\section{Skewness error in the coverage of a one-sided $t$ interval}

\subsection{Problem}

The contact resistances of Ru plugs are described by a model population. The readings $R_1,\dots,R_n$ are independent and follow
\begin{equation}
R_i=R_0+\theta\,G_i ,\qquad \theta>0 ,
\label{eq:model}
\end{equation}
where $R_0$ and $\theta$ are constants in $\Omega$ and $G_i$ is a dimensionless gamma variable with density $x^{k-1}e^{-x}/\Gamma(k)$ for $x>0$. The shape is assumed to be $k=4$. The constants $R_0$ and $\theta$ are unknown to the engineer who estimates the mean $\mu$.

A sample of $n=36$ plugs has the mean $\bar R=48.0\ \Omega$ and the standard deviation $s=6.0\ \Omega$, with
\begin{equation}
\bar R=\frac1n\sum_{i=1}^n R_i ,\qquad s^2=\frac{1}{n-1}\sum_{i=1}^n (R_i-\bar R)^2 .
\end{equation}
The nominal miss probability of each one-sided bound is $\alpha=0.05$. The bounds are
\begin{equation}
U=\bar R+t\,\frac{s}{\sqrt n},\qquad L=\bar R-t\,\frac{s}{\sqrt n},
\label{eq:bounds}
\end{equation}
where $t$ is the $1-\alpha$ quantile of the Student distribution with $n-1$ degrees of freedom.

\begin{enumerate}
\item[(a)] Compute $U$ and $L$.
\item[(b)] Derive the coverage of each bound through order $n^{-1/2}$ and evaluate it.
\item[(c)] Find the coverage of the two-sided interval $[L,U]$ to the same order.
\item[(d)] Find the sample size at which the leading coverage error is at most $\varepsilon=0.01$, first for the given $\alpha$ and then for every $\alpha<1/2$.
\item[(e)] Correct both bounds for the skewness of the model.
\end{enumerate}

\subsection{Solution}

\paragraph{(a) The uncorrected bounds.}
The estimated standard error is
\begin{equation}
\frac{s}{\sqrt n}=\frac{6.0\ \Omega}{\sqrt{36}}=1\ \Omega .
\end{equation}
The Student quantile for $n-1=35$ degrees of freedom is $t=1.690$. Equation~(\ref{eq:bounds}) gives
\begin{equation}
U=49.69\ \Omega ,\qquad L=46.31\ \Omega .
\end{equation}

\paragraph{(b) Coverage of the one-sided bounds.}
The coverage follows from the distribution function $F$ of
\begin{equation}
T=\frac{\sqrt n\,(\bar R-\mu)}{s} .
\end{equation}
Both numerator and denominator carry the unit $\Omega$, so $T$ is dimensionless.

\emph{Skewness of the model.} The cumulant generating function of $G_i$ is $-k\ln(1-u)$ for $u<1$. Its first three derivatives at $u=0$ are $k$, $k$ and $2k$. Hence $\mu=R_0+k\theta$, the variance is $\sigma^2=k\theta^2$, and the third central moment is $2k\theta^3$. The skewness is
\begin{equation}
g=\frac{E(R_i-\mu)^3}{\sigma^3}=\frac{2k\theta^3}{k^{3/2}\theta^3}=\frac{2}{\sqrt k}=1 .
\end{equation}
It depends on neither $R_0$ nor $\theta$.

\emph{Expansion of the statistic.} Define $Y_i=(R_i-\mu)/\sigma$ and $V_i=Y_i^2-1$. Then $E\,Y_i=E\,V_i=0$, $E\,Y_i^2=1$, and $E\,Y_iV_i=E\,Y_i^3=g$. With
\begin{equation}
A=\frac{1}{\sqrt n}\sum_{i=1}^n Y_i ,\qquad B=\frac{1}{\sqrt n}\sum_{i=1}^n V_i ,
\end{equation}
the sample variance becomes
\begin{equation}
\frac{s^2}{\sigma^2}=\frac{n}{n-1}\left(1+\frac{B}{\sqrt n}-\frac{A^2}{n}\right).
\end{equation}
Since $T=A\sigma/s$, a Taylor expansion of the inverse square root gives
\begin{equation}
T=W+O_p(1/n),\qquad W=A-\frac{AB}{2\sqrt n} .
\label{eq:W}
\end{equation}
The second term of $W$ comes from the fluctuation of $s$ about $\sigma$.

\emph{Cumulants of $W$.} Independence leaves the terms in which no index stands alone. The moments needed are
\begin{align}
E\,AB&=g ,\qquad E\,A^2=1 ,\qquad E\,A^3=\frac{g}{\sqrt n} ,\\
E\,A^2B&=\frac{E\,Y^2V}{\sqrt n} ,\\
E\,A^3B&=3g\left(1-\frac1n\right)+\frac{E\,Y^3V}{n} .
\end{align}
In the last line, the factor 3 counts the ways to pair $V$ with one of the three factors $Y$; the other two factors form $E\,Y^2=1$. It follows that
\begin{align}
E\,W&=-\frac{g}{2\sqrt n} ,\\
E\,W^2&=1+O(1/n) ,\\
E\,W^3&=\frac{g}{\sqrt n}-\frac{3}{2\sqrt n}\,3g+O(1/n)=-\frac{7g}{2\sqrt n}+O(1/n) .
\end{align}
The first and third cumulants are therefore
\begin{align}
\kappa_1&=-\frac{g}{2\sqrt n} ,\\
\kappa_3&=E\,W^3-3\,E\,W^2\,E\,W+2(E\,W)^3=-\frac{2g}{\sqrt n}+O(1/n) .
\end{align}
The sign of $\kappa_3$ is opposite to that of $g$: a population with a long upper tail gives a statistic $T$ with negative leading skewness.

\emph{From cumulants to probabilities.} The statistic $T$ is, up to the factor $\sqrt{(n-1)/n}=1+O(1/n)$, a smooth function of the sample means of $Y$ and $Y^2$. The gamma population has a density and finite moments of every order. Under these conditions the theorem of Bhattacharya and Ghosh allows the distribution function to be expanded through the cumulants of $W$, with an error $O(1/n)$ uniform in the argument. The cumulants of order four and higher enter at order $1/n$ or beyond. The expansion of the characteristic function is
\begin{equation}
e^{-u^2/2}\left[1+\kappa_1(iu)+\frac{\kappa_3}{6}(iu)^3\right] .
\end{equation}
Let $\phi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and let $\Phi$ be its distribution function. Fourier inversion turns each factor $iu$ into $-d/dx$ acting on $\phi$, so the corresponding density is
\begin{equation}
\phi(x)\left[1+\kappa_1x+\frac{\kappa_3}{6}(x^3-3x)\right] .
\end{equation}
The antiderivatives of $x\phi$ and $(x^3-3x)\phi$ are $-\phi$ and $-(x^2-1)\phi$. Integration from $-\infty$ to $z$ yields
\begin{align}
F(z)&=\Phi(z)-\phi(z)\left[\kappa_1+\frac{\kappa_3}{6}(z^2-1)\right]+O(1/n)\nonumber\\
&=\Phi(z)+\frac{g(2z^2+1)}{6\sqrt n}\,\phi(z)+O(1/n) .
\label{eq:main}
\end{align}

\emph{The Student quantile.} For normal readings, $g=0$ and $T$ has the Student distribution. The same expansion then gives $\Phi(t)=1-\alpha+O(1/n)$. With $z$ now denoting the normal quantile, $\Phi(z)=1-\alpha$, this means $t=z+O(1/n)$. Replacing $t$ by $z$ in the coverage formula thus leaves the terms through $n^{-1/2}$ unchanged.

\emph{Coverage.} The upper bound covers $\mu$ when $T\ge -t$, and the lower bound covers it when $T\le t$. Because $\phi(z)$ and $2z^2+1$ are even,
\begin{align}
P(\mu\le U)&=1-F(-t)=1-\alpha-\Delta+O(1/n) ,\label{eq:up}\\
P(\mu\ge L)&=F(t)=1-\alpha+\Delta+O(1/n) ,\label{eq:low}\\
\Delta&=\frac{g(2z^2+1)}{6\sqrt n}\,\phi(z) .\label{eq:delta}
\end{align}
Here $z=1.645$ and $\phi(z)=0.1031$, so
\begin{equation}
\Delta=\frac{1\,(2\times 1.645^2+1)}{6\sqrt{36}}\times 0.1031=0.0184 .
\end{equation}
Through order $n^{-1/2}$, the upper bound has coverage $0.932$ and the lower bound has coverage $0.968$, while the nominal value is $0.95$. The probability that $\mu$ lies above $U$ is $\alpha+\Delta=0.0684$ to this order. The probability that it lies below $L$ is $\alpha-\Delta=0.0316$.

For the same population and the same $\alpha$, equation~(\ref{eq:delta}) gives the following values at three sample sizes:
\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\Delta$ & $1-\alpha-\Delta$ & $1-\alpha+\Delta$\\
\hline
36 & 0.0184 & 0.932 & 0.968\\
144 & 0.00918 & 0.941 & 0.959\\
576 & 0.00459 & 0.945 & 0.955\\
\hline
\end{tabular}
\end{center}
Each row has four times the sample size of the row above it and half the leading error.

\paragraph{(c) Coverage of the two-sided interval.}
The interval $[L,U]$ covers $\mu$ when $-t\le T\le t$. Hence
\begin{equation}
P(L\le\mu\le U)=F(t)-F(-t)=1-2\alpha+O(1/n) .
\end{equation}
The two terms of order $n^{-1/2}$ are equal and cancel in the difference. The nominal two-sided coverage is $0.90$, and its error has no term of order $n^{-1/2}$. The misses remain unequally divided between the two sides, with the probabilities found in part~(b).

\paragraph{(d) Sample size.}
The condition $\Delta\le\varepsilon$, solved for $n$, reads
\begin{equation}
n\ge\left[\frac{g(2z^2+1)\phi(z)}{6\varepsilon}\right]^2=121.4 .
\end{equation}
The smallest integer that satisfies it is $n=122$.

For a requirement that holds at every $\alpha<1/2$, the function $(2z^2+1)\phi(z)$ must be maximised over $z>0$. Its derivative is
\begin{equation}
\frac{d}{dz}\left[(2z^2+1)\phi(z)\right]=z(3-2z^2)\phi(z) .
\end{equation}
It is positive below $z=\sqrt{3/2}$ and negative above, so the maximum lies at $z^2=3/2$, where $2z^2+1=4$. The largest leading error is therefore
\begin{equation}
\Delta_{\max}=\frac{2g}{3\sqrt n}\,\frac{e^{-3/4}}{\sqrt{2\pi}} ,
\end{equation}
and $\Delta_{\max}\le\varepsilon$ requires
\begin{equation}
n\ge\left[\frac{2g\,e^{-3/4}}{3\varepsilon\sqrt{2\pi}}\right]^2=157.8 .
\end{equation}
The smallest integer is now $n=158$. Both sample sizes control the leading term; the remainder $O(1/n)$ is not part of the criterion.

The leading coverage error $\Delta$ is plotted against the nominal miss probability $\alpha$ for the shape $k=4$ and the sample sizes $n=36$, $122$ and $158$. With $n=122$ the error is just below $\varepsilon=0.01$ at the given $\alpha=0.05$, but it exceeds this limit around the maximum at $\alpha=0.110$. With $n=158$ even the maximum stays within the limit.

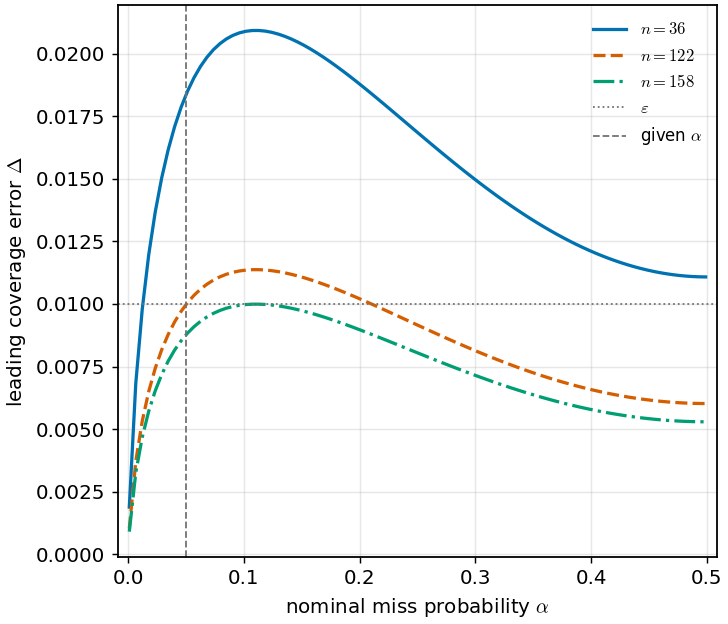

\paragraph{(e) Bounds corrected for skewness.}
Let the upper bound use a multiplier $c=t+\delta$ with $\delta=O(n^{-1/2})$. Equation~(\ref{eq:main}) gives its coverage as
\begin{equation}
1-F(-c)=1-\alpha+\delta\,\phi(z)-\frac{g(2z^2+1)}{6\sqrt n}\,\phi(z)+O(1/n) .
\end{equation}
The terms of order $n^{-1/2}$ vanish for
\begin{equation}
\delta=\frac{g(2z^2+1)}{6\sqrt n}=0.178 .
\end{equation}
For the lower bound, the multiplier $t-\delta$ removes the error in the same way. The corrected bounds are
\begin{align}
U_{\rm c}&=\bar R+(t+\delta)\frac{s}{\sqrt n}=49.87\ \Omega ,\\
L_{\rm c}&=\bar R-(t-\delta)\frac{s}{\sqrt n}=46.49\ \Omega .
\end{align}
Both bounds move upward by $\delta s/\sqrt n=0.178\ \Omega$, and the distance between them stays the same. Each corrected bound has coverage $1-\alpha+O(1/n)$ when the value of $g$ is that of the population. The numerical correction here rests on the assumed shape $k$ and belongs to the model population.